Dear colleague,

A gallium melt under oxygen stays bare as long as it can return all the oxygen it receives as Ga₂O vapour, without the Ga₂O at its surface reaching the pressure at which Ga₂O₃ becomes stable. The problem below turns this statement, Wagner's criterion, into a critical oxygen pressure for your growth chamber.

## Problem

A pool of liquid gallium at $T_s$ = 1000 K faces an ultrahigh-vacuum chamber filled with O₂ at gas temperature $T_g$ = 300 K. The operating pressure is $p$ = 0.001 Pa. Oxide, if it forms, does so by the equilibrium

$$4\,\mathrm{Ga(l)}+\mathrm{Ga_2O_3(s)}\rightleftharpoons 3\,\mathrm{Ga_2O(g)} .$$

**Data.** The atomic masses are 69.723 amu for Ga and 15.999 amu for O. The standard pressure is $p^\circ$ = 10⁵ Pa. For the reaction as written, with three moles of Ga₂O, I take an assumed enthalpy $\Delta H^\circ$ = 780 kJ/mol and an assumed entropy $\Delta S^\circ$ = 480 J/(mol K), both independent of temperature. The numerical results therefore belong to this model melt.

**Premises.**

- The vapours are ideal, and the condensed phases are pure unless I say otherwise.
- Every O₂ molecule that strikes the bare melt reacts to Ga₂O.
- Ga₂O has unit sticking probability, and none returns from the walls.
- Molecules do not collide between the surface and the walls.
- Oxide forms as soon as it is stable, without a nucleation barrier.

**Questions.**

1. What Ga₂O pressure coexists with Ga and Ga₂O₃ at 1000 K?
2. What is the critical O₂ pressure, and what flux does it correspond to?
3. Does the melt stay bare at the operating pressure, and how fast does it lose gallium as Ga₂O?
4. To what temperature can you cool the melt at this pressure before oxide becomes stable?
5. If a gallium beam holds the surface at 1000 K at an activity $a$ below that of the liquid, at what $a$ does oxide become stable?
6. What replaces the result of question 2 if O₂ and Ga₂O have to diffuse through a carrier gas?

## Solution

### 1. The equilibrium pressure

Let $p_s$ be the Ga₂O pressure that corresponds to the state of the surface. With pure condensed phases, the Gibbs energy of the reaction is

$$\Delta G=\Delta G^\circ+3RT_s\ln\frac{p_s}{p^\circ},\qquad \Delta G^\circ=\Delta H^\circ-T_s\Delta S^\circ .$$

Setting $\Delta G=0$ gives

$$p_\mathrm{eq}=p^\circ\exp\!\left(-\frac{\Delta G^\circ}{3RT_s}\right),\qquad \Delta G=3RT_s\ln\frac{p_s}{p_\mathrm{eq}} .$$

The second form carries the criterion. If $p_s<p_\mathrm{eq}$, then $\Delta G<0$ and the melt consumes Ga₂O₃. If $p_s>p_\mathrm{eq}$, the reaction runs backwards and deposits oxide.

In numbers, $\Delta G^\circ$ = 780 kJ/mol − (1000 K)(480 J/(mol K)) = 300 kJ/mol, and $3RT_s$ = 24.9 kJ/mol. Hence

$p_\mathrm{eq}$ = (10⁵ Pa) exp[−(300 kJ/mol)/(24.9 kJ/mol)] = 0.598 Pa.

### 2. The critical oxygen pressure

For a gas of number density $n=p/k_BT$ and molecular mass $m$, the Maxwell distribution gives the one-sided flux

$$J=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi m k_BT}} .$$

This is the rate at which O₂ arrives, with $T=T_g$. It is also the rate at which Ga₂O leaves, with $T=T_s$ and $p=p_s$: at equilibrium emission balances arrival, and with unit sticking all arriving Ga₂O is taken up.

On a bare melt in steady state, oxygen atoms do not accumulate. Each O₂ brings two and each Ga₂O removes one:

$$2J_{\mathrm{O_2}}=J_{\mathrm{Ga_2O}} .$$

Evaporating Ga atoms carry no oxygen and do not enter. Inserting the two fluxes gives

$$p_s=2p\,\sqrt{\frac{m_{\mathrm{Ga_2O}}\,T_s}{m_{\mathrm{O_2}}\,T_g}} .$$

The bare state reaches its limit when $p_s=p_\mathrm{eq}$, so

$$\boxed{\,p_\mathrm{crit}=\frac12\sqrt{\frac{m_{\mathrm{O_2}}\,T_g}{m_{\mathrm{Ga_2O}}\,T_s}}\;p_\mathrm{eq}\,}$$

For gas and surface at one temperature, the prefactor reduces to $\frac12(m_{\mathrm{O_2}}/m_{\mathrm{Ga_2O}})^{1/2}$. Your cold gas lowers the critical pressure by a further factor $(T_g/T_s)^{1/2}$, because at a given pressure a colder gas delivers more molecules.

The molecular masses are 31.998 amu for O₂ and 155.445 amu for Ga₂O. Therefore

$p_\mathrm{crit}$ = ½ × [(31.998 amu × 300 K)/(155.445 amu × 1000 K)]^(1/2) × 0.598 Pa = 0.0743 Pa.

The corresponding O₂ flux is $p_\mathrm{crit}/(2\pi m_{\mathrm{O_2}}k_BT_g)^{1/2}$ = 2.00 × 10¹⁷ cm⁻² s⁻¹.

### 3. Your operating point

The operating pressure of 0.001 Pa is below $p_\mathrm{crit}$, so the model melt stays bare. Its surface Ga₂O pressure is $p_s$ = 0.00805 Pa, and the reaction that consumes oxide has

$\Delta G=3RT_s\ln(p_s/p_\mathrm{eq})$ = −107 kJ/mol.

The negative sign means that an oxide grain in contact with this surface is unstable.

The price is gallium. Each O₂ molecule produces two Ga₂O molecules and so removes four Ga atoms. The arriving flux is 2.69 × 10¹⁵ cm⁻² s⁻¹ of O₂, so the loss through Ga₂O is 1.08 × 10¹⁶ cm⁻² s⁻¹ of Ga, or 1.25 × 10⁻⁶ g cm⁻² s⁻¹. In the bare regime this loss is proportional to the O₂ pressure and, at fixed $T_g$, does not depend on the melt temperature.

### 4. Cooling at fixed oxygen pressure

The temperature enters $p_\mathrm{crit}$ through $p_\mathrm{eq}$ and through the prefactor $T_s^{-1/2}$. Differentiation gives

$$\frac{d\ln p_\mathrm{crit}}{dT_s}=\frac{\Delta H^\circ}{3RT_s^2}-\frac{1}{2T_s} .$$

This is positive for $T_s<2\Delta H^\circ/3R$ = 6.25 × 10⁴ K. At 1000 K it equals 0.0308 K⁻¹. Cooling therefore lowers the critical pressure until it meets your operating pressure at a transition temperature $T_c$. Setting $p_\mathrm{crit}(T_c)=p$ and taking the logarithm gives

$$T_c=\frac{\Delta H^\circ}{\Delta S^\circ+3R\ln\!\left[\dfrac{p^\circ}{2p}\sqrt{\dfrac{m_{\mathrm{O_2}}T_g}{m_{\mathrm{Ga_2O}}T_c}}\right]} .$$

The unknown on the right stands under a square root inside a logarithm, so you can iterate. Starting from 1000 K, the right-hand side yields 878.9 K, then 877.3 K, then 877.3 K. The last two agree to better than a tenth of a kelvin.

Between $T_c$ = 877.3 K and 1000 K the model melt stays bare at 0.001 Pa. Just below $T_c$, the Ga₂O pressure needed to carry off the oxygen exceeds $p_\mathrm{eq}$, and oxide forms.

The O₂ pressure at which oxide becomes stable, $p_\mathrm{crit}$, is plotted on a logarithmic scale against the melt temperature, for pure liquid gallium and O₂ at $T_g$ = 300 K. The curve rises with temperature and crosses the operating pressure of 0.001 Pa at $T_c$. Below the curve the melt stays bare; above it oxide is stable.

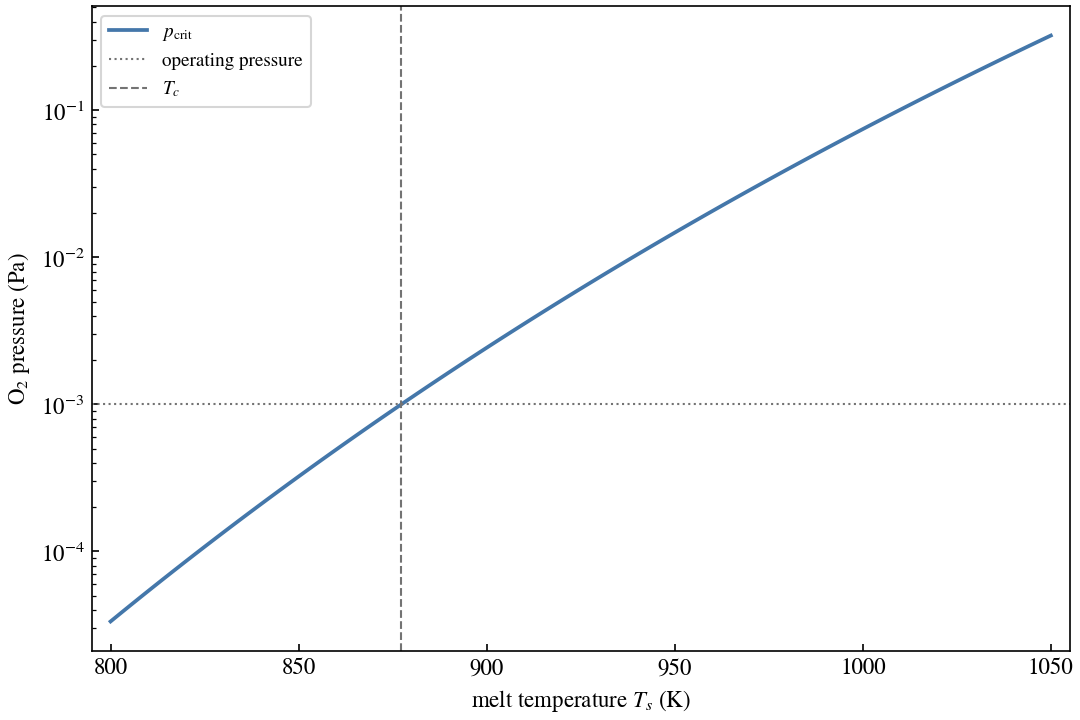

### 5. A surface poorer in gallium

Now let the beam hold the gallium activity at $a<1$, measured relative to the pure liquid, while the premises about oxygen remain in force. Four gallium atoms enter the reaction, so

$$\Delta G=\Delta G^\circ+RT_s\left(3\ln\frac{p_s}{p^\circ}-4\ln a\right),$$

and the coexistence pressure becomes $a^{4/3}p_\mathrm{eq}$. The flux balance does not contain $a$. The critical oxygen pressure is therefore $a^{4/3}p_\mathrm{crit}$, and at operating pressure $p$ the limit lies at

$$a_c=\left(\frac{p}{p_\mathrm{crit}}\right)^{3/4} .$$

With the values above, $a_c$ = (0.001 Pa / 0.0743 Pa)^(3/4) = 0.0395. For $a>a_c$ the surface stays free of oxide; for $a<a_c$ oxide is stable and can grow. At fixed temperature and oxygen pressure, reducing the gallium activity thus takes you from loss as Ga₂O to growth of Ga₂O₃.

### 6. Transport through a carrier gas

Suppose instead that the melt lies in a tube of flowing nitrogen, treated as inert, with gas and melt both at 1000 K. O₂ and Ga₂O are dilute and do not react with each other in the gas. Fresh parcels of gas touch the surface for a time $\tau$ and are then replaced. Each parcel is thick compared with the distance over which diffusion acts during $\tau$.

A fresh parcel contains O₂ at pressure $p$ and no Ga₂O. At the surface the O₂ pressure is zero, because O₂ reacts there, and the Ga₂O pressure is $p_s$. For a species with diffusion coefficient $D$ and concentration difference $\Delta c$ between surface and fresh gas, the disturbance has the profile $\Delta c\,\mathrm{erfc}(z/2\sqrt{Dt})$. The magnitude of its flux at the surface is

$$J(t)=\Delta c\,\sqrt{\frac{D}{\pi t}},\qquad \bar J=\frac1\tau\int_0^\tau J\,dt=2\,\Delta c\,\sqrt{\frac{D}{\pi\tau}} .$$

Writing $\bar J=D\,\Delta c/\delta$ defines an effective boundary layer $\delta=\frac12\sqrt{\pi D\tau}$, whose thickness is proportional to $D^{1/2}$. Both fluxes fall as $t^{-1/2}$, so the balance $2J_{\mathrm{O_2}}=J_{\mathrm{Ga_2O}}$ holds at every moment with a constant $p_s$. At one temperature, concentrations are proportional to pressures, and the balance becomes $2p\,D_{\mathrm{O_2}}^{1/2}=p_s\,D_{\mathrm{Ga_2O}}^{1/2}$. With $p_s=p_\mathrm{eq}$,

$$\boxed{\,p_\mathrm{crit}^\mathrm{diff}=\frac12\sqrt{\frac{D_{\mathrm{Ga_2O}}}{D_{\mathrm{O_2}}}}\;p_\mathrm{eq}\,}$$

The contact time has cancelled. For assumed coefficients $D_{\mathrm{O_2}}$ = 1.6 cm²/s and $D_{\mathrm{Ga_2O}}$ = 0.9 cm²/s, and pure liquid gallium,

$p_\mathrm{crit}^\mathrm{diff}$ = ½ × [(0.9 cm²/s)/(1.6 cm²/s)]^(1/2) × 0.598 Pa = 0.224 Pa.

Here $p$ is the O₂ partial pressure in the fresh gas. The thermodynamic factor $p_\mathrm{eq}$ is the same as in your vacuum chamber; the change of transport has altered the prefactor alone.